# Growth of arm phase variance with correlated width errors

## Result

A waveguide arm of length $L$ has a random width error with standard deviation $s_w$ and correlation length $\ell$. Its effective index $n$ changes with width $w$ at the rate $dn/dw$. At vacuum wavelength $\lambda$ the variance of the phase accumulated in the arm is

$$
\sigma_\phi^2(L)=2\left(\frac{2\pi}{\lambda}\right)^2\left(\frac{dn}{dw}\right)^2 s_w^2\left[\ell L-\ell^2\left(1-e^{-L/\ell}\right)\right].
$$

With the abbreviation

$$
A=\frac{2\pi}{\lambda}\left|\frac{dn}{dw}\right|s_w ,
$$

which is a standard deviation of phase per length, the two limiting laws are

$$
\sigma_\phi^2\simeq A^2L^2\quad(L\ll\ell),\qquad
\sigma_\phi^2\simeq 2\ell LA^2\quad(L\gg\ell).
$$

The variance is quadratic in length for short arms and linear for long arms. Each limiting expression is also an upper bound at every length.

## Premises and conventions

1. The forward wave varies as $e^{i(\beta z-\omega t)}$, with $\beta=kn$ and $k=2\pi/\lambda$. Phases are in radians.
2. The arm carries its fundamental mode. The mode follows the local width without reflection or transfer to other modes, so the phase is the integral of the local $\beta$.
3. The full width is $w(z)=w_0+\delta w(z)$. The index is expanded to first order in $\delta w$, and the derivative $dn/dw$ is taken at $w_0$ and fixed $\lambda$.
4. Angle brackets denote the mean over an ensemble of arms with the same nominal design. The width error has zero mean and covariance
$$
\langle\delta w(z)\,\delta w(z')\rangle=s_w^2e^{-|z-z'|/\ell}.
$$
5. The width is the sole random quantity, and $s_w$, $\ell$ and $dn/dw$ are the same along the arm.

The proof uses the mean and covariance of $\delta w$, so no Gaussian distribution is needed.

## Proof of the variance formula

**Phase error.** By the premises on the mode and on the expansion of the index,

$$
\phi=k\int_0^L n(w(z))\,dz
= k\,n(w_0)L+k\frac{dn}{dw}\int_0^L\delta w(z)\,dz .
$$

The first term is the nominal phase. The second is the phase error $\delta\phi$. Since $\langle\delta w\rangle=0$, its mean vanishes, and the phase variance is $\langle\delta\phi^2\rangle$.

**Double integral.** The square of the integral is written with two position variables. The covariance is bounded on the finite arm, so the mean may be taken inside the integrals:

$$
\sigma_\phi^2=k^2\left(\frac{dn}{dw}\right)^2
\int_0^L\!\!\int_0^L\langle\delta w(z)\delta w(z')\rangle\,dz'\,dz
=A^2\int_0^L\!\!\int_0^L e^{-|z-z'|/\ell}\,dz'\,dz .
$$

**Evaluation.** The integrand is unchanged when $z$ and $z'$ are exchanged. The square is therefore twice the triangle $z'<z$, where $|z-z'|=z-z'$. The inner integral is

$$
\int_0^z e^{-(z-z')/\ell}\,dz'=\ell\left(1-e^{-z/\ell}\right),
$$

and the outer one gives

$$
2\int_0^L\ell\left(1-e^{-z/\ell}\right)dz
=2\left[\ell L-\ell^2\left(1-e^{-L/\ell}\right)\right].
$$

Multiplication by $A^2$ proves the stated result.

## Proof of the growth laws

Let $x=L/\ell$ and

$$
F(x)=2\left(x-1+e^{-x}\right),\qquad \sigma_\phi^2=A^2\ell^2F(x).
$$

**Short arms.** The exponential series gives

$$
F(x)=x^2-\frac{x^3}{3}+O(x^4).
$$

The leading term yields $\sigma_\phi^2\simeq A^2L^2$. In this limit the width error is common to the whole arm, and the phase error is proportional to $L$.

**Long arms.** For $x\to\infty$ the exponential vanishes and $F(x)/x\to2$. Hence $\sigma_\phi^2\simeq2\ell LA^2$. This can be written as

$$
2\ell LA^2=\frac{L}{2\ell}\,A^2(2\ell)^2 ,
$$

which is the variance of $L/(2\ell)$ independent sections, each of length $2\ell$ and each with a uniform width error. The two limiting laws have equal values at $L=2\ell$.

**Upper bounds.** The function satisfies $F(0)=F'(0)=0$ and $F''(x)/2=e^{-x}\le1$. Two integrations from zero give $F(x)\le x^2$. Also, $e^{-x}\le1$ gives $F(x)\le2x$. Therefore

$$
\sigma_\phi^2\le A^2L^2,\qquad \sigma_\phi^2\le2\ell LA^2 .
$$

**Local exponent.** The growth between the limits is described by

$$
p(x)=\frac{d\ln\sigma_\phi^2}{d\ln L}
=\frac{x\left(1-e^{-x}\right)}{x-1+e^{-x}} .
$$

The denominator is positive for $x>0$. The numerator minus the denominator is $1-(1+x)e^{-x}$, which is positive because $e^x>1+x$. Thus $p>1$.

Twice the denominator minus the numerator is

$$
g(x)=x-2+(x+2)e^{-x}.
$$

Here $g(0)=0$ and $g'(x)=1-(1+x)e^{-x}>0$, so $g>0$ and $p<2$. At every finite positive length the variance grows faster than linearly and slower than quadratically.

**Dependence on correlation length.** At fixed $L$ and $s_w$, the integrand $e^{-|z-z'|/\ell}$ increases with $\ell$ wherever $z\ne z'$. A longer correlation length therefore raises the phase variance, towards the limit $A^2L^2$.

## Consequence for a two-arm filter

An interferometer responds to the phase difference $\Delta\phi=\phi_1-\phi_2$. Its variance is

$$
\operatorname{Var}(\Delta\phi)=\operatorname{Var}(\phi_1)+\operatorname{Var}(\phi_2)-2\operatorname{Cov}(\phi_1,\phi_2).
$$

If the width errors of the arms are uncorrelated, the last term vanishes. For arms of equal design width and equal statistics but lengths $L_1$ and $L_2$,

$$
\operatorname{Var}(\Delta\phi)=\sigma_\phi^2(L_1)+\sigma_\phi^2(L_2).
$$

The variance thus depends on both lengths, and equal lengths do not cancel it.

Now let the lengths be equal and let the errors of the two arms have the cross covariance $\rho s_w^2e^{-|z-z'|/\ell}$ with $-1\le\rho\le1$. The same double integral gives $\operatorname{Cov}(\phi_1,\phi_2)=\rho\sigma_\phi^2$, and hence

$$
\operatorname{Var}(\Delta\phi)=2(1-\rho)\sigma_\phi^2(L).
$$

Width errors common to both arms, $\rho=1$, cancel in this case.

## Width sensitivity of a wide arm

The factor $dn/dw$ follows from a scalar lateral model. A film of fixed thickness is represented by an index $n_f$ for $|x|<w/2$, where $x$ now denotes the lateral coordinate. The regions beside it have index $n_c<n_f$. Both indices are independent of $w$. The scalar field and its slope are continuous at the sidewalls.

**Mode condition.** The fundamental mode is even and has no node. Inside the core it varies as $\cos\kappa x$, and outside it decays as $e^{-\gamma|x|}$, with

$$
\kappa^2=k^2(n_f^2-n^2),\qquad \gamma^2=k^2(n^2-n_c^2).
$$

Continuity of the ratio of slope to field at $x=w/2$ requires $\kappa\tan(\kappa w/2)=\gamma$. Define

$$
\theta=\frac{\kappa w}{2},\qquad
V=\frac{kw}{2}\sqrt{n_f^2-n_c^2}.
$$

The absence of a node requires $0<\theta<\pi/2$. Since $\theta^2+(\gamma w/2)^2=V^2$ and $\tan\theta=\gamma/\kappa$, the condition becomes

$$
\theta=V\cos\theta .
$$

The difference $\theta-V\cos\theta$ rises from $-V$ to $\pi/2$ over this interval, so there is one root. The effective index is

$$
n=\sqrt{n_f^2-\left(\frac{2\theta}{kw}\right)^2}.
$$

**Derivative.** Because $V$ is proportional to $w$, differentiation of $\theta=V\cos\theta$ gives

$$
\frac{d\theta}{dw}=\frac{\theta}{w(1+V\sin\theta)} .
$$

With $\kappa=2\theta/w$ it follows that

$$
\frac{d\kappa}{dw}=\frac{2}{w}\frac{d\theta}{dw}-\frac{2\theta}{w^2}
=-\frac{2\theta}{w^2}\,\frac{V\sin\theta}{1+V\sin\theta}.
$$

Differentiation of $k^2n^2=k^2n_f^2-\kappa^2$ gives $k^2n\,dn/dw=-\kappa\,d\kappa/dw$. Therefore

$$
\frac{dn}{dw}=\frac{4\theta^2}{k^2n\,w^3}\,
\frac{V\sin\theta}{1+V\sin\theta}.
$$

**Wide limit.** As $w\to\infty$ at fixed wavelength and indices, $V\to\infty$, $\theta\to\pi/2$ and $n\to n_f$. The derivative approaches

$$
\frac{dn}{dw}\simeq\frac{\lambda^2}{4n_fw^3}.
$$

In this limit, doubling the width divides the sensitivity by eight. At fixed $s_w$, $\ell$ and $L$, the phase standard deviation is divided by the same factor and the variance by its square.

## Numerical illustration

Consider a model silicon arm of width 2 µm and length 300 µm at a vacuum wavelength of 1.55 µm. The lateral model has an assumed film index $n_f=$ 2.85 and an assumed side index $n_c=$ 1.44. The assumed width statistics are $s_w=$ 2 nm and $\ell=$ 100 µm. A second arm of width 0.5 µm, with the same length, indices and width statistics, serves as the reference.

For the wide arm, $V=$ 9.97 and the mode condition gives $\theta=$ 1.427. The formulas for $n$, $dn/dw$ and $\sigma_\phi$ then yield:

| Width (µm) | $n$ | $dn/dw$ (µm⁻¹) | $\sigma_\phi$ (rad) |
|---|---:|---:|---:|
| 2 | 2.828 | 0.0199 | 0.0327 |
| 0.5 | 2.631 | 0.629 | 1.03 |

The ratio $L/\ell$ is 3, and the local growth exponent is $p=$ 1.39. For the wide arm, the quadratic law gives a standard deviation of 0.0484 rad and the linear law gives 0.0395 rad. Both lie above the full result, as the bounds require.

The phase variance of the wide arm leaves the quadratic law as the length grows and approaches the linear law from below, with the two laws crossing at $L=2\ell=$ 200 µm. It is plotted against arm length on logarithmic axes, with the width of 2 µm, the wavelength of 1.55 µm, both indices, $s_w=$ 2 nm and $\ell=$ 100 µm held fixed.

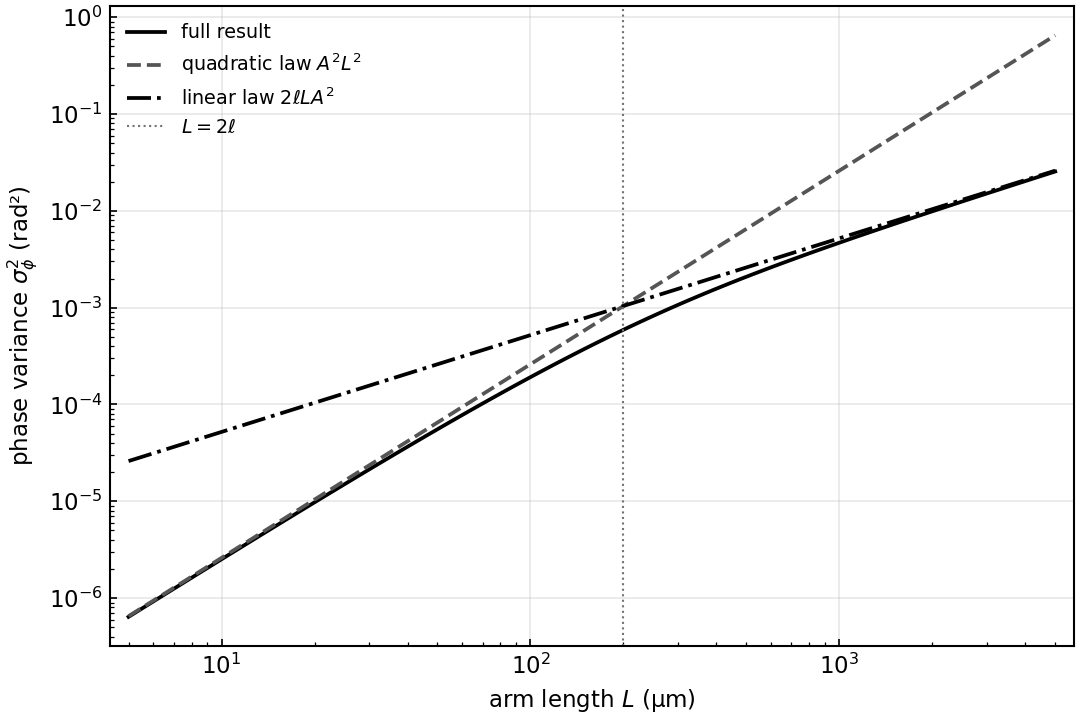

The wide arm reduces the width sensitivity, and with it the phase standard deviation, by a factor of 31.6. Two wide arms of this length with uncorrelated width errors have a phase difference with standard deviation 0.0462 rad. These values belong to the lateral model and its assumed width statistics.